Multiple sheath-edge solutions in an electronegative plasma

1. Model and statement of the result

A steady, unmagnetised plasma contains electrons, one species of singly charged negative ions and one species of singly charged positive ions of mass M. It is bounded by a negatively biased surface that absorbs the positive ions. Temperatures are expressed in volts, so that the thermal energy of the electrons is eT_e, where e is the elementary charge. The electrostatic potential φ is zero in the central plasma, and V = −φ is the potential drop measured from there. With T₋ the temperature of the negative ions, we define

η = V/T_e,  r = T_e/T₋,

and take r > 1. The subscript 0 marks central values and the subscript s marks values at the sheath edge.

Both negative species are taken to obey Boltzmann relations,

n_e = n_e0 exp(−η),  n₋ = a₀ n_e0 exp(−rη),  (1)

where a₀ > 0 is the central ratio of negative ions to electrons. The local ratio therefore falls as the drop increases:

a = n₋/n_e = a₀ exp[−(r − 1)η].  (2)

The positive ions are cold. All of them start from rest at V = 0 and fall freely, with no collisions, ionisation or recombination on the way. Energy conservation, Mu²/2 = eV, gives their speed as

u = c √(2η),  c = √(eT_e/M).  (3)

We shall show that the drop at the sheath edge satisfies

V_s = (T_e/2) (1 + a_s)/(1 + r a_s).  (4)

Since a_s itself depends on V_s through (2), the edge ratio is tied to the central ratio by

a₀ = a_s exp[(r − 1)(1 + a_s)/(2(1 + r a_s))].  (5)

For r ≤ r_c, where

r_c = 5 + √24 ≈ 9.90,  (6)

each a₀ gives one a_s and one V_s. For r > r_c there is an interval of a₀ in which it gives three. The first derivation approaches the edge from the plasma and uses quasi-neutral flow. The second approaches it from the sheath and uses Poisson's equation.

2. First derivation: the end of the quasi-neutral flow

Let the positive ions move along a tube of cross-section A(x), with x increasing towards the surface and all quantities uniform over each cross-section. The area is unbounded in the central plasma, where the ions are at rest, and decreases along the flow with d ln A/dx finite and negative. Radial flow towards a spherical collector is of this kind. With no sources or sinks, the number of ions passing per unit time, Φ = n₊uA, is independent of x.

In this region we impose quasi-neutrality, n₊ = n_e + n₋ = n_e0 N(η), where

N(η) = exp(−η) + a₀ exp(−rη).

Using (3), the continuity equation becomes an algebraic equation for η(x):

j(η) ≡ √(2η) N(η) = Φ/(n_e0 c A(x)).  (7)

The function j is the ion flux density in units of n_e0 c. It vanishes at η = 0, where the ions are at rest, and as η → ∞, where the density vanishes. The logarithmic derivative of N is −(1 + ra)/(1 + a), so logarithmic differentiation of (7) gives

[1/(2η) − (1 + ra)/(1 + a)] dη/dx = −d ln A/dx.  (8)

The right-hand side is positive. The bracket, which is d ln j/dη, is positive at small η: the gain in speed outweighs the loss of density, and the flux density can rise as the tube narrows. If the bracket tends to zero, dη/dx diverges and the quasi-neutral solution ends. In this derivation a sheath-edge solution is defined as a zero of the bracket, that is, a stationary point of j. Setting the bracket to zero gives

η_s = (1 + a_s)/(2(1 + r a_s)),  (9)

which is (4).

To count the stationary points we eliminate a_s. The quotient (1 + ra)/(1 + a) lies between 1 and r for every positive a, so every solution lies in the interval 1/(2r) < η_s < 1/2. Solving (9) for the edge ratio gives

a_s = (1 − 2η_s)/(2rη_s − 1),  (10)

and (2) then turns the edge condition into

a₀ = F(η_s),  F(η) = exp[(r − 1)η] (1 − 2η)/(2rη − 1).  (11)

Across the interval F is positive and runs from +∞ at η = 1/(2r) to zero at η = 1/2. There is thus at least one solution for every a₀, and further solutions require F to rise somewhere. Its logarithmic derivative is

d ln F/dη = (r − 1) − 2/(1 − 2η) − 2r/(2rη − 1).

The last two terms add up to −2(r − 1)/[(1 − 2η)(2rη − 1)], so that

d ln F/dη = −(r − 1) Q(η)/[(1 − 2η)(2rη − 1)],  (12)

Q(η) = 2 − (1 − 2η)(2rη − 1) = 4rη² − 2(r + 1)η + 3.

The denominator in (12) is positive in the interval, and F rises where Q is negative. The parabola Q equals 2 at both ends of the interval and has its minimum at the midpoint, η = (r + 1)/(4r), where

Q_min = 3 − (r + 1)²/(4r) = −(r² − 10r + 1)/(4r).  (13)

The roots of r² − 10r + 1 are 5 ± √24. Their product is 1, so the smaller root is below 1 and is excluded by r > 1. Hence Q_min is negative if and only if r > 5 + √24. For r ≤ r_c the function F decreases strictly and the solution is unique.

For r > r_c the two zeros of Q are

η_L = [r + 1 − √(r² − 10r + 1)]/(4r),
η_H = [r + 1 + √(r² − 10r + 1)]/(4r).  (14)

F falls to a local minimum a_L = F(η_L), rises to a local maximum a_H = F(η_H), and then falls to zero. For a_L < a₀ < a_H, equation (11) has three solutions, which we number so that

η₁ < η_L < η₂ < η_H < η₃.

Their character follows from writing the derivative of (7) as

dj/dη = (2rη − 1) exp(−rη) [F(η) − a₀]/√(2η).  (15)

Within the interval j rises where F > a₀ and falls where F < a₀. Thus η₁ and η₃ are maxima of the flux density and η₂ is the minimum between them. This completes the first derivation.

3. Second derivation: the threshold for a space-charge layer

Now consider a planar layer in which the densities are allowed to differ. On its plasma side the charge density and the field tend to zero. There the drop is V_s = η_s T_e, the positive-ion density is n_s, and the ratio of negative ions to electrons is a_s. For the moment η_s and a_s are treated as independent. With z the distance towards the surface, introduce

ψ = η − η_s,  ξ = z/λ,  λ = √(ε₀T_e/(e n_s)),

where ε₀ is the vacuum permittivity.

The ions enter with kinetic energy eV_s. In a planar layer n₊u is constant, and (3) gives n₊ = n_s (1 + ψ/η_s)^(−1/2). Neutrality at the entrance makes the electron density there n_s/(1 + a_s) and the negative-ion density n_s a_s/(1 + a_s). Poisson's equation, d²V/dz² = e(n₊ − n_e − n₋)/ε₀, becomes

d²ψ/dξ² = ρ(ψ),
ρ(ψ) = (1 + ψ/η_s)^(−1/2) − [exp(−ψ) + a_s exp(−rψ)]/(1 + a_s).  (16)

Multiply by dψ/dξ and integrate from the plasma side, where ψ and dψ/dξ vanish as ξ → −∞. The result is

(1/2)(dψ/dξ)² = S(ψ),  (17)

S(ψ) = 2η_s [√(1 + ψ/η_s) − 1] − [1 − exp(−ψ) + (a_s/r)(1 − exp(−rψ))]/(1 + a_s).

A layer in which the drop grows towards the surface needs S > 0 at small positive ψ. Define the weighted means

m₁ = (1 + r a_s)/(1 + a_s),  m₂ = (1 + r² a_s)/(1 + a_s).

Expansion of (16) about ψ = 0 gives ρ = b₁ψ + b₂ψ² + …, and therefore S = b₁ψ²/2 + b₂ψ³/3 + …, with

b₁ = m₁ − 1/(2η_s),  b₂ = 3/(8η_s²) − m₂/2.  (18)

If b₁ < 0, equation (17) has no real solution leaving ψ = 0. If b₁ > 0, the solution starts as ψ ∝ exp(ξ√b₁). A layer therefore requires b₁ ≥ 0, or

V_s ≥ (T_e/2) (1 + a_s)/(1 + r a_s).  (19)

This is the Bohm criterion for the present model. In this derivation a sheath-edge solution is defined as a state at the threshold b₁ = 0, and (19) then reduces to (4).

At the threshold the sign of S is decided by b₂. Putting 1/(2η_s) = m₁ in (18) and using m₂ − m₁² = (r − 1)² a_s/(1 + a_s)², we find

b₂ = (3m₁² − m₂)/2 = m₁² B,
B = 1 − (r − 1)² a_s/[2(1 + r a_s)²].  (20)

For B > 0 the leading term of (17) integrates to ψ = 6/[b₂(ξ₀ − ξ)²], with ξ₀ a constant, and a layer of positive charge grows out of the edge. For B < 0, S is negative at small positive ψ and no such layer starts.

To count the threshold states that belong to a given central plasma, we keep the edge ratio as the unknown and write it as

t = ln(r a_s),

which ranges over the whole real line. With 1/(1 + exp t) = [1 − tanh(t/2)]/2, the threshold condition becomes

η_s = (r + 1)/(4r) − [(r − 1)/(4r)] tanh(t/2).  (21)

The Boltzmann relation (2) reads ln(r a₀) = t + (r − 1)η_s. Inserting (21) gives

h = H(t) ≡ t − 2κ tanh(t/2),  (22)

where

h = ln(r a₀) − (r² − 1)/(4r),  κ = (r − 1)²/(8r).

The central ratio enters through h, and the shape of H is fixed by the single number κ. The function H is odd, runs from −∞ to +∞, and has slope

dH/dt = 1 − κ/cosh²(t/2).  (23)

The slope is least at t = 0, where it equals 1 − κ. For κ ≤ 1, H increases strictly and (22) has one root. For κ > 1, H decreases between −t_f and t_f, where cosh(t_f/2) = √κ, and increases outside this range. There are then three roots whenever |h| < h_f, with

h_f = −H(t_f) = 2√(κ(κ − 1)) − 2 arcosh √κ.  (24)

The condition κ > 1 is the same as √r − 1/√r > 2√2. Solving this quadratic inequality in √r gives √r > √2 + √3, and squaring gives r > 5 + √24, which is (6). The ends of the three-solution interval follow from h = ∓h_f:

a_L = (1/r) exp[(r² − 1)/(4r) − h_f],
a_H = (1/r) exp[(r² − 1)/(4r) + h_f].  (25)

As r decreases to r_c, both t_f and h_f tend to zero. The interval closes at a₀ = exp(√6)/r_c ≈ 1.17, with a_s = 1/r_c and η_s = (3 − √6)/2 ≈ 0.275.

Finally, substituting a_s = (exp t)/r in (20) shows that B = dH/dt. The two outer roots of (22) have B > 0 and can start a sheath. The middle root has B < 0 and cannot.

4. Iodine vapour with r = 12

Consider a model iodine-vapour plasma whose negative ions are I⁻, with r = 12. Then r² − 10r + 1 = 25, and (14) gives η_L = 1/6 and η_H = 3/8. By (10) the corresponding edge ratios are 0.2222 and 0.03125, and the first derivation places the three-solution interval between

a_L = F(η_L) = 1.390,  a_H = F(η_H) = 1.933.

The second derivation has κ = 1.260 and h_f = 0.1650, and (25) gives the same limits, 1.390 and 1.933.

For dimensional values we assume T_e = 3 V, so that T₋ = 0.25 V, and we assume n_e0 = 1.0 × 10¹⁶ m⁻³. The positive ion is assumed to be I₂⁺, of mass 253.8 amu, which gives c = 1070 m/s. The results below are those of this model. For a central ratio a₀ = 1.6, the three solutions of (11) are as follows, with Γ_s = n_e0 c j(η_s) the ion flux density at the edge.

Root | η_s | V_s (V) | a_s | u_s (m/s) | Γ_s (m⁻² s⁻¹) | B
1 | 0.109 | 0.328 | 0.480 | 500 | 6.63 × 10¹⁸ | 0.364
2 | 0.260 | 0.780 | 0.0915 | 770 | 6.48 × 10¹⁸ | −0.258
3 | 0.439 | 1.32 | 0.0128 | 1000 | 6.53 × 10¹⁸ | 0.418

From root 1 to root 3 the drop increases by a factor of 4.01 and the edge ratio decreases by a factor of 37.5. The flux density at root 3 is lower by 1.4 per cent, because the higher speed is slightly outweighed by the lower density. The negative B of root 2 excludes it as the start of a sheath.

The rise of F between η_L and η_H is what allows three solutions: in the plot of a₀ = F(η_s) from (11), the curve for r = 12 climbs there from 1.390 to 1.933, and the line a₀ = 1.6 cuts it at the three tabulated roots, with root 2 on the rising part. At r = r_c ≈ 9.90 the rise has shrunk to a horizontal inflection at η_s ≈ 0.275. For r = 8 the curve falls throughout, and each a₀ gives a single edge.

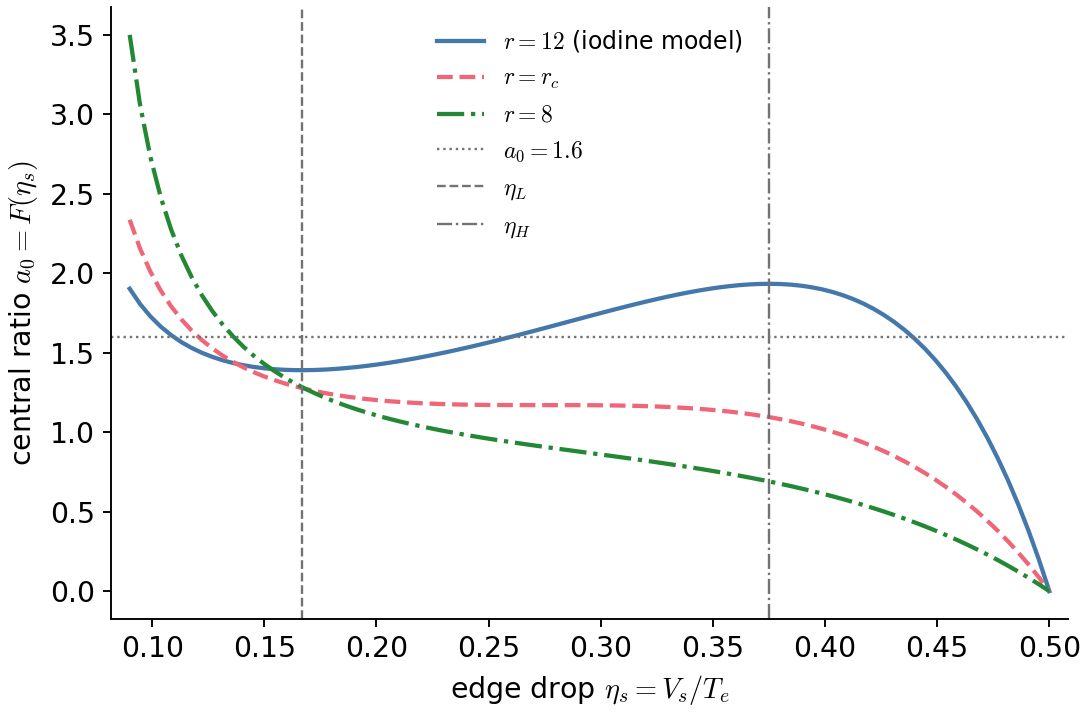

5. What each route assumes

Both routes use the Boltzmann relations (1), with uniform temperatures, and the free fall (3) of cold ions from one common potential. The free fall does two jobs. It gives all positive ions at a point the same speed, so that their density is flux density divided by speed. It also ties the edge speed to the drop V_s, which fixes through (2) how far the negative ions have been depleted. Equation (5) rests on both uses.

The first route adds quasi-neutrality up to the edge and a source-free tube that narrows steadily. It identifies the edge with a divergence of the quasi-neutral field. The form of A(x) drops out of the edge condition, and (4) emerges as an equality without Poisson's equation.

This route also orders the solutions. Since j must increase along the tube, a continuous solution that starts at η = 0 ends at the first maximum of j and cannot descend from there towards η₂. Within the three-solution interval it therefore ends at η₁. When a₀ is lowered through a_L, roots 1 and 2 merge and disappear, and the end point jumps to root 3. In the iodine model the jump is from V_s = 0.500 V to 1.36 V. Having set the space charge to zero, the route does not determine the potential beyond the end point.

The second route adds a planar layer, which means that λ and the thickness of the layer are taken to be small compared with the distance over which A changes. It also takes the field and the charge density to vanish on the plasma side. It needs no description of the flow that delivers the ions, apart from their energy. From these premises it obtains the inequality (19), and the choice of equality is a further premise. In return it distinguishes the roots that can start a sheath from the one that cannot.

The two definitions of the edge select the same states because the space charge can be written in terms of the flux function. With η = η_s + ψ, equations (2), (7) and (16) give

ρ = [j(η_s) − j(η)]/[√(2η) N(η_s)].  (26)

Thus b₁ = −d ln j/dη at η_s, and the threshold b₁ = 0 is a stationary point of j. Along the quasi-neutral flow j is rising and b₁ is negative, so the first point at which (19) is met satisfies it as an equality. The first route thereby supplies the premise that the second had to add.

Both definitions are local, whereas a monotonic sheath needs S > 0 all the way to the surface. By (26), a sheath starting at root 1 has positive space charge throughout if j(η₁) > j(η₃). This holds in the iodine model at a₀ = 1.6, so that sheath extends to any larger drop. At a₀ = 1.4 the order is reversed, with j(η₁) = 0.598 and j(η₃) = 0.611. The space charge then changes sign inside the layer, and S returns to zero at ψ = 0.073. For this central ratio root 1 satisfies (4) and has B > 0, yet the planar layer that starts from it is monotonic over a further drop of no more than 0.22 V.